# Surface enrichment in a drying resist film: dropping the constant diffusivity

## Premises

- A planar, isothermal film of polymer and solvent lies on an impermeable substrate at $z=0$. Volumes are additive, so the volume-averaged velocity vanishes.
- Solvent evaporates at a constant volume flux $e$. The thickness is $h=h_0-et$.
- The polymer volume fraction $\phi(z,t)$ starts uniform at $\phi_0$. The mutual diffusion coefficient $D(\phi)$ is smooth and positive.

No polymer crosses the substrate or the receding surface:

$$\partial_t\phi=\partial_z(D\,\partial_z\phi),\qquad \partial_z\phi\big|_{0}=0,\qquad D\,\partial_z\phi\big|_{h}=e\,\phi(h). \tag{1}$$

The depth average is therefore $\bar\phi=\phi_0h_0/h$. Define the surface enrichment $E=\phi(h)/\bar\phi-1$.

**Assumption examined:** the result $E=\mathrm{Pe}/3$, with $\mathrm{Pe}=eh/D$, takes $D$ to be independent of $\phi$.

## Where the assumption enters

Put $\xi=z/h$, $\tau=\ln(h_0/h)$ and $u=\phi/\bar\phi$. Refer the diffusivity to the current mean composition:

$$\bar D=D(\bar\phi),\qquad g=\frac{D(\phi)}{\bar D},\qquad \mathrm{Pe}=\frac{eh}{\bar D}.$$

With primes for $\partial_\xi$, equation (1) becomes

$$\mathrm{Pe}\,[\partial_\tau u+(\xi u)']=(g\,u')'.$$

Integrate once from the substrate:

$$g\,u'=\mathrm{Pe}\,[\xi u+\partial_\tau U],\qquad U=\int_0^\xi u\,d\xi. \tag{2}$$

Since $U(1)=1$, equation (2) contains the surface condition. Integration by parts gives

$$E=u(1)-1=\int_0^1\xi\,u'\,d\xi. \tag{3}$$

Measure the composition dependence by $b=-d\ln D/d\ln\phi$ at $\bar\phi$; $b>0$ means that diffusion slows as the film dries. With $h\propto\exp(-\tau)$ and $\bar\phi\propto\exp(\tau)$,

$$g=1-b\,(u-1)+\dots,\qquad \frac{d\,\mathrm{Pe}}{d\tau}=(b-1)\,\mathrm{Pe}. \tag{4}$$

Constant $D$ sets $b=0$ in both places: in the variation of $D$ with depth, and in the drift of Pe with time.

## First order

Expand $u=1+\mathrm{Pe}\,u_1+\mathrm{Pe}^2u_2+\dots$, with each $u_n$ of zero mean. Equation (2) gives $u_1'=\xi$, so

$$u_1=\frac{\xi^2}{2}-\frac16,\qquad U_1=\int_0^\xi u_1\,d\xi=\frac{\xi^3-\xi}{6},\qquad E=\frac{\mathrm{Pe}}{3}.$$

The coefficient 1/3 survives, provided Pe is formed with $\bar D$. To this order, $\ln D$ at the surface lies below $\ln\bar D$ by

$$\delta=\frac{b\,\mathrm{Pe}}{3}.$$

The expansion omits the start-up transient. To leading order in Pe, a deviation $w$ from the expanded profile obeys $h^2\partial_tw=\bar D\,w''$, with $w'=0$ at both ends and zero mean. Its slowest mode, $\cos\pi\xi$, decays as $\exp(-S)$, where

$$S=\pi^2\int_0^t\frac{\bar D}{h^2}\,dt.$$

The premises of the expansion are thus $\mathrm{Pe}\ll1$, $|\delta|\ll1$ and $\exp(-S)\ll1$.

## First correction

Insert (4) in (2) and collect the terms in $\mathrm{Pe}^2$:

$$u_2'=\xi u_1+b\,u_1u_1'+(b-1)\,U_1=\frac{1+2b}{3}\,\xi^3-\frac b3\,\xi.$$

Equation (3) needs two integrals, $\int_0^1\xi^2u_1\,d\xi=2/45$ and $\int_0^1\xi U_1\,d\xi=-1/45$.

| Term in $u_2'$ | Origin | Contribution to $E/\mathrm{Pe}^2$ |
|---|---|---|
| $\xi u_1$ | shrinkage acting on an already uneven profile | $2/45$ |
| $b\,u_1u_1'$ | variation of $D$ with depth | $2b/45$ |
| $(b-1)U_1$ | lag of the profile behind the changing Pe | $(1-b)/45$ |

The sum is

$$\boxed{E=\frac{\mathrm{Pe}}{3}\left[1+\frac{\mathrm{Pe}}{5}+\frac{b\,\mathrm{Pe}}{15}+O(\mathrm{Pe}^2)\right]} \tag{5}$$

- The term $\mathrm{Pe}/5$ is present for constant $D$ too.
- The term $b\,\mathrm{Pe}/15=\delta/5$ is the relative correction due to the composition dependence. For $b>0$ it raises the enrichment.
- Of the $b$-dependent terms, the lag cancels half of the contribution from the variation with depth. Dropping $\partial_\tau U$ in (2) would double this correction.

## Size at the start of a soft bake

Represent SU-8 in cyclopentanone by a model solution held at bake temperature from $t=0$, with the assumed law

$$D=D_0\exp[-\beta(\phi-\phi_0)],\qquad b=\beta\bar\phi.$$

The assumed parameters are $h_0$ = 50 µm, $\phi_0$ = 0.6, $e$ = 20 nm/s, $D_0$ = 2 × 10⁻¹¹ m²/s and $\beta$ = 10. All results below belong to this model and are not measured properties of the resist.

Initially Pe = 0.050. At $t$ = 100 s:

- $h$ = 48 µm, $\bar\phi$ = 0.625 and $\bar D/D_0$ = 0.779;
- Pe = 0.0616, $b$ = 6.25 and $\delta$ = 0.13;
- the transient factor is $\exp(-S)$ = 6.9 × 10⁻⁴.

The correction $b\,\mathrm{Pe}/15$ is **2.6 %**, beside 1.2 % from $\mathrm{Pe}/5$.

For a skin criterion, define onset as the time at which the surface fraction $\bar\phi(1+E)$ reaches an assumed threshold $\phi_g$ = 0.7.

| Treatment | $E$ at 100 s (%) | Skin onset (s) |
|---|---|---|
| first order, $D=D_0$ | 1.60 | 326 |
| first order, $D=\bar D$ | 2.05 | 288 |
| second order, equation (5) | 2.13 | 284 |

At the last of these onset times, Pe = 0.096 and $\delta$ = 0.22.

In this model the larger error of the constant-$D$ result comes from keeping the initial diffusivity: replacing $D_0$ by $\bar D$ raises $E$ at 100 s by 28 %. The two second-order terms together add a further 3.8 %. Both steps bring skin onset forward.

The enrichment falls with time if $D$ is kept at $D_0$, but rises in both treatments that use $\bar D$, because for $b>1$ the slowing of diffusion outweighs the thinning of the film, as (4) shows. The curves follow $E$ in the model film, with $\beta$ = 10 and $e$ = 20 nm/s, from $t$ = 100 s, when the start-up transient has died away. The second-order terms remain the smaller correction throughout; the vertical lines mark skin onset at 284 s from (5) and at 326 s for constant $D$.

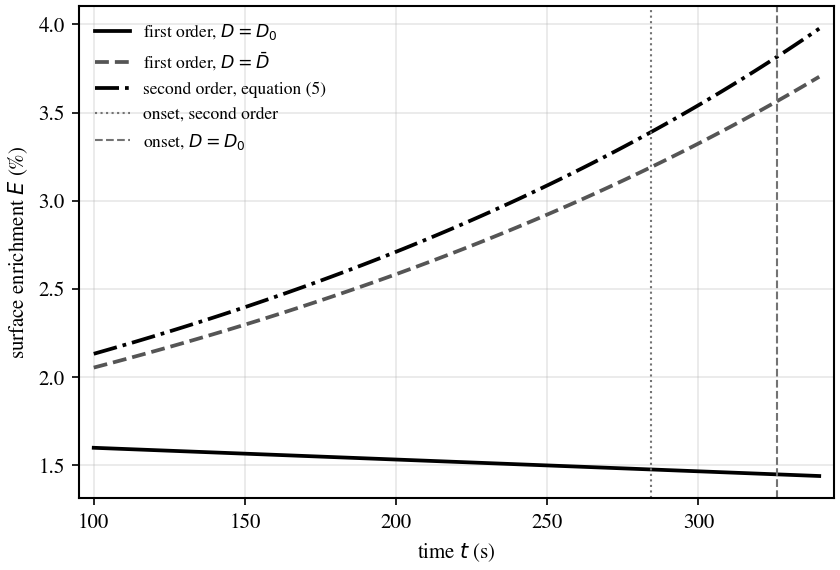

